Dear colleague,

The specular beam from a surface with two exposed levels can be divided into two parts: a central spike, which depends on the coverage alone at a given step phase, and a diffuse part, which carries whatever the spike has lost. Below I derive both parts separately and then add them. The end of the letter applies the result to bilayer islands on Si(111) at coverage 0.3.

**Premises and conventions**

1. Scattering is elastic and kinematic: the amplitude is a sum of contributions from separate columns of the crystal, all illuminated with equal strength. The scattering vector is $\mathbf q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$, formed from the wave vectors in vacuum. A displacement of a scatterer by $\mathbf R$ multiplies its amplitude by $e^{-i\mathbf q\cdot\mathbf R}$.

2. The surface has $N$ cells at in-plane lattice positions $\mathbf r$, with periodic boundary conditions on the patch. The termination is unreconstructed, so every cell is alike.

3. Each cell is either bare, $n_{\mathbf r}=0$, or covered by one further layer, $n_{\mathbf r}=1$. The coverage is $c=\frac1N\sum_{\mathbf r}n_{\mathbf r}$.

4. The added layer continues the bulk stacking. A covered column is therefore a bare column translated by a lattice vector $\mathbf t=\mathbf s+d\,\hat{\mathbf z}$, where $d$ is the layer height and $\mathbf s$ the lateral offset between successive layers. Attenuation is counted from the top of each column, so that all columns share one scattering factor $F(\mathbf q)$, taken to be nonzero.

The offset $\mathbf s$ matters on Si(111), whose bulk has the diamond structure. With cubic lattice parameter $a$, the lattice points are $\frac a2(l,m,n)$ with $l+m+n$ even. Their height along the surface normal $\hat{\mathbf z}=(1,1,1)/\sqrt3$ is $a(l+m+n)/(2\sqrt3)$, so adjacent lattice planes, each of which carries one bilayer, are $d=a/\sqrt3$ apart. The vector $\mathbf t=\frac a2(1,1,0)$ joins two such planes. Since $|\mathbf t|^2=a^2/2$,

$$|\mathbf s|^2=\frac{a^2}{2}-\frac{a^2}{3}=\frac{a^2}{6}=\frac{d^2}{2}.$$

The offset is not zero, and the sum over the diffuse intensity has to respect it.

**Step 1: the amplitude**

Write $\mathbf q=\mathbf k+q_z\hat{\mathbf z}$, with $\mathbf k$ in the surface Brillouin zone around the specular rod. The step phase is

$$\varphi=\mathbf q\cdot\mathbf t=q_zd+\mathbf k\cdot\mathbf s .$$

By premises 1 and 4, the column at $\mathbf r$ contributes $F(\mathbf q)\,e^{-i\mathbf k\cdot\mathbf r}e^{-i\varphi n_{\mathbf r}}$. I divide the total amplitude by $NF(\mathbf q)$, which sets the spike of a flat surface to 1:

$$A(\mathbf k)=\frac1N\sum_{\mathbf r}e^{-i\varphi n_{\mathbf r}}e^{-i\mathbf k\cdot\mathbf r},\qquad I(\mathbf k)=|A(\mathbf k)|^2 .$$

The profile is taken at fixed $\varphi$. This means that $q_z=(\varphi-\mathbf k\cdot\mathbf s)/d$ follows $\mathbf k$ across the zone, on a sheet of reciprocal space perpendicular to $\mathbf t$. At $\mathbf k=0$ the phase is simply $\varphi=q_zd$.

**Step 2: separating the two parts**

Because $n_{\mathbf r}$ is 0 or 1, the phase factor is linear in it:

$$e^{-i\varphi n_{\mathbf r}}=1+(e^{-i\varphi}-1)\,n_{\mathbf r}.$$

Both sides equal 1 for a bare cell and $e^{-i\varphi}$ for a covered one. Define the Fourier components of the island pattern by

$$n_{\mathbf k}=\frac1N\sum_{\mathbf r}n_{\mathbf r}e^{-i\mathbf k\cdot\mathbf r},\qquad n_{\mathbf k=0}=c .$$

On the $N$ wave vectors allowed by the periodic boundary conditions, $\sum_{\mathbf r}e^{-i\mathbf k\cdot\mathbf r}=N\delta_{\mathbf k,0}$. Hence

$$A(\mathbf k)=\delta_{\mathbf k,0}+(e^{-i\varphi}-1)\,n_{\mathbf k}.$$

The spike is the intensity at $\mathbf k=0$. The diffuse part is the intensity at all other wave vectors in the zone.

**Step 3: the central spike**

Setting $\mathbf k=0$ gives the interference of two levels weighted by their exposed areas, $A(0)=(1-c)+c\,e^{-i\varphi}$. Its squared modulus is

$$S=(1-c)^2+c^2+2c(1-c)\cos\varphi .$$

Since $(1-c)^2+c^2=1-2c(1-c)$ and $1-\cos\varphi=2\sin^2(\varphi/2)$,

$$\boxed{S=1-4c(1-c)\sin^2\frac{q_zd}{2}}$$

The arrangement of the islands has dropped out. Only their total area enters.

**Step 4: the diffuse part**

For $\mathbf k\neq0$ the Kronecker term is absent, and $|e^{-i\varphi}-1|^2=2-2\cos\varphi=4\sin^2(\varphi/2)$. Therefore

$$I(\mathbf k)=4\sin^2\frac{\varphi}{2}\;|n_{\mathbf k}|^2\qquad(\mathbf k\neq0).$$

At fixed $\varphi$ the shape of the diffuse profile is that of $|n_{\mathbf k}|^2$, and the phase sets its overall strength. To sum it, use $\sum_{\mathbf k}e^{-i\mathbf k\cdot(\mathbf r-\mathbf r')}=N\delta_{\mathbf r,\mathbf r'}$:

$$\sum_{\mathbf k}|n_{\mathbf k}|^2=\frac1{N^2}\sum_{\mathbf r,\mathbf r'}n_{\mathbf r}n_{\mathbf r'}\,N\delta_{\mathbf r,\mathbf r'}=\frac1N\sum_{\mathbf r}n_{\mathbf r}^2=c .$$

The last equality holds because $n_{\mathbf r}^2=n_{\mathbf r}$. Removing the term $|n_0|^2=c^2$ leaves $c-c^2$, so the integrated diffuse part is

$$\boxed{D=\sum_{\mathbf k\neq0}I(\mathbf k)=4c(1-c)\sin^2\frac{\varphi}{2}}$$

with the same $\varphi$ as in the spike, namely the value of $q_zd$ at $\mathbf k=0$.

**Step 5: the sum rule**

Adding the two boxed results gives

$$S+D=1 .$$

The same total follows without separating the parts. The orthogonality relation of Step 4, applied to $A(\mathbf k)$, gives $\sum_{\mathbf k}I(\mathbf k)=\frac1N\sum_{\mathbf r}|e^{-i\varphi n_{\mathbf r}}|^2=1$, because every column contributes a pure phase. Roughness moves intensity within the sheet and leaves its sum unchanged.

If you record the profile at fixed $q_z$ instead, Step 4 still holds point by point, with $\varphi$ replaced by $q_zd+\mathbf k\cdot\mathbf s$. To return to the sheet belonging to $\varphi_0=q_zd$, first divide the measured intensity by $N^2|F(\mathbf q)|^2$, then multiply each diffuse point by

$$\frac{\sin^2(\varphi_0/2)}{\sin^2[(\varphi_0+\mathbf k\cdot\mathbf s)/2]}$$

wherever the denominator is nonzero. If it is nonzero at every allowed $\mathbf k\neq0$ in the zone, the sum rule applies to the profile so converted.

**Step 6: why the spike stands out on a large surface**

Consider an ensemble of patches with the same coverage and translation-invariant statistics. Let $g(\mathbf R)=\langle n_{\mathbf r}n_{\mathbf r+\mathbf R}\rangle-c^2$, and suppose that $\sum_{\mathbf R}|g(\mathbf R)|\le B$ with $B$ independent of $N$. For $\mathbf k\ne0$ the constant $c^2$ does not contribute to the Fourier sum, so

$$N\langle|n_{\mathbf k}|^2\rangle=\sum_{\mathbf R}g(\mathbf R)e^{-i\mathbf k\cdot\mathbf R}\le B .$$

A detector window that contains the spike and $M$ other wave vectors therefore collects, on average, at most $4\sin^2(\varphi/2)\,BM/N$ of diffuse intensity. For fixed $M$ this tends to zero as $N$ grows, while $S$ stays where it is. For a window covering a fixed fraction $M/N$ of the zone the bound does not shrink, and the diffuse intensity under the spike has to be subtracted before you use the formula for $S$.

**Step 7: the out-of-phase condition**

When $q_zd=(2j+1)\pi$ with integer $j$, the two levels scatter in antiphase, $\sin^2(q_zd/2)=1$, and

$$S=1-4c(1-c)=(1-2c)^2,\qquad D=4c(1-c).$$

The spike vanishes at $c=\tfrac12$. This is its only zero: $4c(1-c)=1-(1-2c)^2$ is at most 1 and reaches 1 only at half coverage, so $S=0$ requires both $c=\tfrac12$ and $\sin^2(q_zd/2)=1$. When $q_zd=2\pi j$, the levels scatter in phase, $S=1$ and $D=0$ at every coverage.

Solving the out-of-phase spike for the coverage gives two roots,

$$c=\frac{1\mp\sqrt S}{2}.$$

One spike intensity cannot distinguish $c$ from $1-c$. You need to know in addition whether the layer is less or more than half complete.

The plot below shows the spike $S$ against the coverage, with the step phase $q_zd$ held fixed along each curve. Every curve is symmetric about $c=\tfrac12$, and only the out-of-phase one, $q_zd=\pi$, falls to zero there. The distance from a curve up to 1 is the integrated diffuse part $D$.

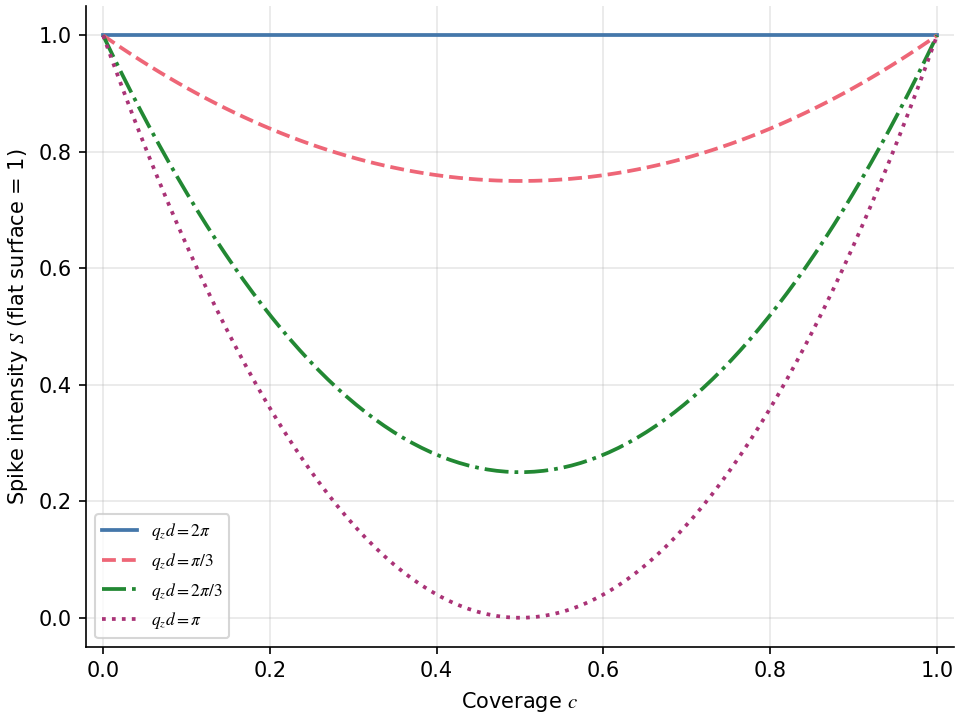

**Illustration: Si(111) bilayer islands**

Take a coverage $c=$ 0.3, a beam of kinetic energy $E=$ 15000 eV and a glancing angle $\theta=$ 0.02 rad. For the bilayer height I use an assumed value, $d=$ 0.31 nm, so the numbers that follow belong to this model.

The electron wave number, with the relativistic momentum, is

$$\kappa=\frac1\hbar\sqrt{2E\,m_e+\frac{E^2}{c_0^2}},$$

where $c_0$ is the speed of light. It comes to 632 nm⁻¹. In specular reflection $q_z=2\kappa\sin\theta$, which is 25.3 nm⁻¹, and the step phase $q_zd$ is 7.84 rad, or 2.49 in units of $\pi$. The boxed formulas then give

- spike: $S=$ 0.587
- integrated diffuse part: $D=$ 0.413

Now tilt the sample to the out-of-phase condition with $j=1$. The angle follows from $\sin\theta_1=3\pi/(2\kappa d)$ and is 0.0241 rad. There the spike is 0.160 and the diffuse part is 0.840, each in the normalization of Step 1, with the intensity at every $\mathbf q$ divided by $N^2|F(\mathbf q)|^2$. Read backwards, this spike intensity allows the coverages 0.300 and 0.700.

To see where the diffuse intensity goes, take a pattern that repeats every ten cells along one surface direction and is uniform along the other, with three cells in ten covered. The islands are then stripes. Compare two arrangements at the out-of-phase condition:

| Covered cells in each period | Intensity of the first-order satellite of the ten-cell period, one side | Total diffuse part |
|---|---|---|
first, second and third | 0.274 | 0.840 |
first, fourth and eighth | 0.00584 | 0.840 |

The compact stripe puts more intensity into the first-order satellite than the divided one. The totals agree, as the sum rule requires: the diffuse profile tells you $|n_{\mathbf k}|^2$ at each $\mathbf k\neq0$, and the spike tells you how much of the surface the islands cover, up to the exchange of $c$ and $1-c$.